# Amine-to-hydroxyl exchange on GaN: inferring the thermodynamics from coverages

## The problem

A model GaN surface is held in ammonia carrier gas that contains water vapour. Each surface site carries either one amine group or one hydroxyl group, and the groups exchange by

$$\mathrm{M{-}NH_2 + H_2O \rightleftharpoons M{-}OH + NH_3}.$$

The hydroxyl fraction $\theta$ is read after equilibration at five temperatures. The partial pressures are $p_\mathrm{N}=$ 20000 Pa for ammonia and $p_\mathrm{W}=$ 60 Pa for water. All readings on this page are made for the exercise and rounded as data are.

| $T$ (K) | $\theta$ |
|---|---|
| 600 | 0.74 |
| 650 | 0.59 |
| 700 | 0.47 |
| 750 | 0.34 |
| 800 | 0.28 |

Each $\theta$ has an independent standard error $s=$ 0.02, rounding included. The pressures have no random error, but the water gauge may have a constant relative calibration error.

**Task.** Find the standard enthalpy $\Delta H^\circ$ and entropy $\Delta S^\circ$ of the exchange, with their errors. Then find the water pressure at which half the sites are exchanged at 700 K.

## From coverage to equilibrium constant

The premises are ideal gases at fixed partial pressures and many equivalent, independent sites. Energies are per mole of sites, and both gases have the same standard pressure. Let $\Delta G^\circ$ be the standard free energy of the exchange as written, without the entropy of arranging the two groups over the sites.

Relative to the fully aminated surface, the free energy of surface plus gas reservoirs is

$$g(\theta)=\theta\left[\Delta G^\circ+RT\ln\frac{p_\mathrm{N}}{p_\mathrm{W}}\right]+RT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

The standard pressure cancels because one gas molecule is consumed and one is released. The second bracket comes from counting the arrangements of the groups, with Stirling's formula for many sites. Differentiation gives

$$\frac{dg}{d\theta}=\Delta G^\circ+RT\ln\frac{p_\mathrm{N}}{p_\mathrm{W}}+RT\ln\frac{\theta}{1-\theta},\qquad \frac{d^2g}{d\theta^2}=\frac{RT}{\theta(1-\theta)}>0.$$

The zero of the first derivative is therefore the minimum. With $K=e^{-\Delta G^\circ/RT}$ it lies at

$$\boxed{\frac{\theta}{1-\theta}=\frac{\theta_\mathrm{OH}}{\theta_\mathrm{NH_2}}=K\,\frac{p_\mathrm{W}}{p_\mathrm{N}}}$$

Half exchange means a ratio of one, so it occurs at $p_\mathrm{W}=p_\mathrm{N}/K$. Solved for the unknown, the same law turns each reading into

$$y\equiv\ln K=\ln\frac{\theta}{1-\theta}+\ln\frac{p_\mathrm{N}}{p_\mathrm{W}}.$$

## What a coverage error does to ln K

Since $dy/d\theta=1/[\theta(1-\theta)]$, the error of $y$ is, to first order in $s$,

$$\sigma_y=\frac{s}{\theta(1-\theta)}.$$

The product $\theta(1-\theta)=\tfrac14-(\theta-\tfrac12)^2$ is largest at $\theta=\tfrac12$. For a fixed $s$, a reading at half exchange thus gives the smallest error, $\sigma_y=4s$.

| $T$ (K) | $\ln K$ | $\sigma_y$ |
|---|---|---|
| 600 | 6.86 | 0.104 |
| 650 | 6.17 | 0.083 |
| 700 | 5.69 | 0.080 |
| 750 | 5.15 | 0.089 |
| 800 | 4.86 | 0.099 |

## The line through the data

Take $\Delta H^\circ$ and $\Delta S^\circ$ as constant over the temperatures used. Let $T_r=$ 700 K and $u=T_r/T$. Then $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$ gives a straight line in $u$:

$$y=\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{RT_r}\,u.$$

Weight each point by $w_i=1/\sigma_{y,i}^2$, with the weights held at the values from the table. Define

$$W=\sum_i w_i,\quad \bar u=\frac1W\sum_i w_iu_i,\quad \bar y=\frac1W\sum_i w_iy_i,\quad S=\sum_i w_i(u_i-\bar u)^2.$$

Write the line as $y=a+b(u-\bar u)$ and minimise $\chi^2=\sum_i w_i[y_i-a-b(u_i-\bar u)]^2$. Because $\sum_i w_i(u_i-\bar u)=0$, the conditions for $a$ and $b$ separate:

$$a=\bar y,\qquad b=\frac1S\sum_i w_i(u_i-\bar u)y_i.$$

Comparison of the two forms of the line yields

$$\Delta H^\circ=-RT_r\,b,\qquad \Delta S^\circ=R(\bar y-b\bar u).$$

The data give $b=$ 6.91 and $\bar y=$ 5.73, at $\bar u=$ 1.01.

## How the random errors carry through

Both $a$ and $b$ are linear in the $y_i$, whose errors are independent with variance $1/w_i$. Hence

$$\mathrm{var}\,b=\sum_i\frac{w_i^2(u_i-\bar u)^2}{S^2}\,\frac1{w_i}=\frac1S,\qquad \mathrm{var}\,a=\frac1W,$$

$$\mathrm{cov}(a,b)=\frac{1}{WS}\sum_i w_i(u_i-\bar u)=0.$$

The errors of the thermodynamic parameters follow:

$$\sigma_H=\frac{RT_r}{\sqrt S},\qquad \sigma_S=R\sqrt{\frac1W+\frac{\bar u^2}{S}},\qquad \mathrm{cov}(\Delta H^\circ,\Delta S^\circ)=\frac{R^2T_r\bar u}{S}.$$

**Result of the inversion:**

- $\Delta H^\circ=$ -40.2 ± 2.5 kJ/mol
- $\Delta S^\circ=$ -10.3 ± 3.6 J/(mol K)
- correlation coefficient of the two errors: 0.996

The enthalpy is negative, so $K$ falls as the surface is heated. At a fixed gas mixture the hydroxyl fraction falls with it.

The covariance is positive: an error that raises $\Delta H^\circ$ tends to raise $\Delta S^\circ$ too. Quote the correlation with the two errors, because a prediction of $\ln K$ needs all three. In the centred form its error is

$$\sigma_{\ln K}(u)=\sqrt{\frac1W+\frac{(u-\bar u)^2}{S}}.$$

This is smallest at $u=\bar u$. The entropy is $R$ times the value of the line at $u=0$, so its error contains the full distance $\bar u$ from the centre of the data.

The minimum of $\chi^2$ is 1.13. Five points and two fitted parameters leave an expected value of 3 if the line and the errors are right. The scatter is below this expectation.

## Half exchange and a test reading

At $T_r$ the line gives $\ln K=$ 5.67 ± 0.040. Since $p_{1/2}=p_\mathrm{N}/K$, the relative error of $p_{1/2}$ equals the error of $\ln K$ to first order. The half-exchange water pressure is

$$p_{1/2}=p_\mathrm{N}e^{-\ln K}:$$

69.0 ± 2.8 Pa at 700 K.

A further made-up reading, kept out of the fit, tests the pressure dependence. At the same temperature and ammonia pressure, with water raised to 200 Pa, it is $\theta=$ 0.76 with the same independent error $s$. With $r=Kp_\mathrm{W}/p_\mathrm{N}=p_\mathrm{W}/p_{1/2}$, the prediction and its error are

$$\theta=\frac{r}{1+r},\qquad \sigma_\theta=\theta(1-\theta)\,\sigma_{\ln K},$$

which gives 0.744 ± 0.008. The difference from the reading is 0.016. It is smaller than the combined error $\sqrt{\sigma_\theta^2+s^2}=$ 0.021, so the reading agrees with the exchange law within one standard error.

The hydroxyl fraction $\theta$ falls with temperature along both curves, which use the fitted $\Delta H^\circ$ and $\Delta S^\circ$ at $p_\mathrm{N}=$ 20000 Pa. The lower curve, for $p_\mathrm{W}=$ 60 Pa, follows the five readings of the fit and crosses half exchange between 650 K and 700 K. The upper curve is the prediction for 200 Pa, with the test reading close to it.

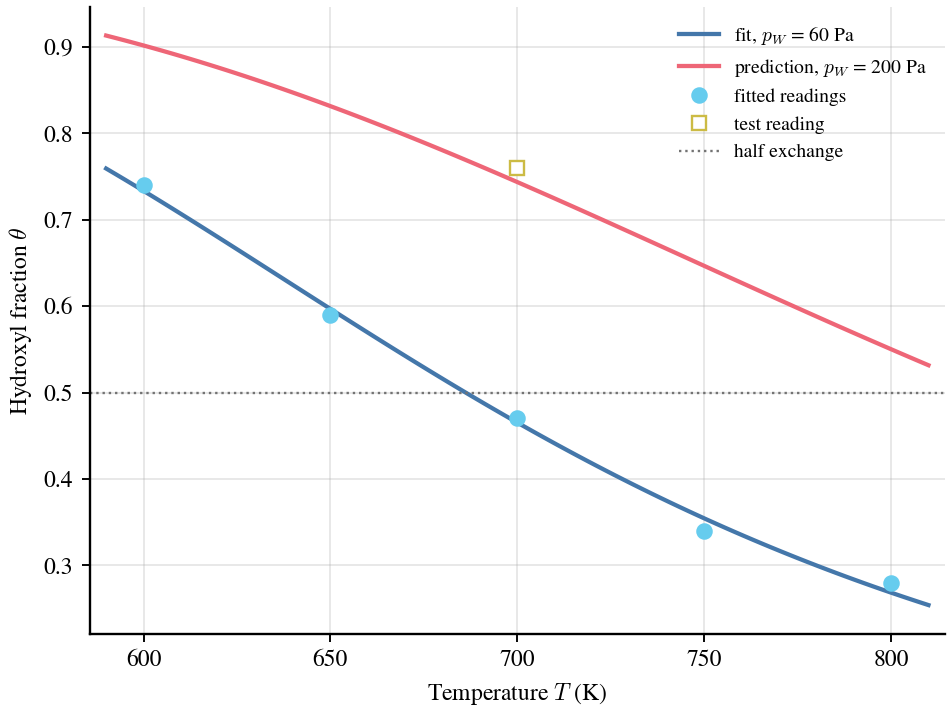

## What a gauge error does

Suppose the true water pressure is $(1+\varepsilon)$ times every gauge reading. Each $y_i$ then has to be lowered by $\ln(1+\varepsilon)$. A common shift leaves $b$ unchanged, so

$$\delta(\Delta H^\circ)=0,\qquad \delta(\Delta S^\circ)=-R\ln(1+\varepsilon).$$

For $\varepsilon=$ 0.05 the entropy shifts by -0.41 J/(mol K). The true half-exchange pressure becomes $(1+\varepsilon)p_{1/2}$, while the gauge reading at half exchange stays $p_{1/2}$. The test reading cannot reveal this error either: the factor cancels in $Kp_\mathrm{W}$ when the same gauge supplies both pressures.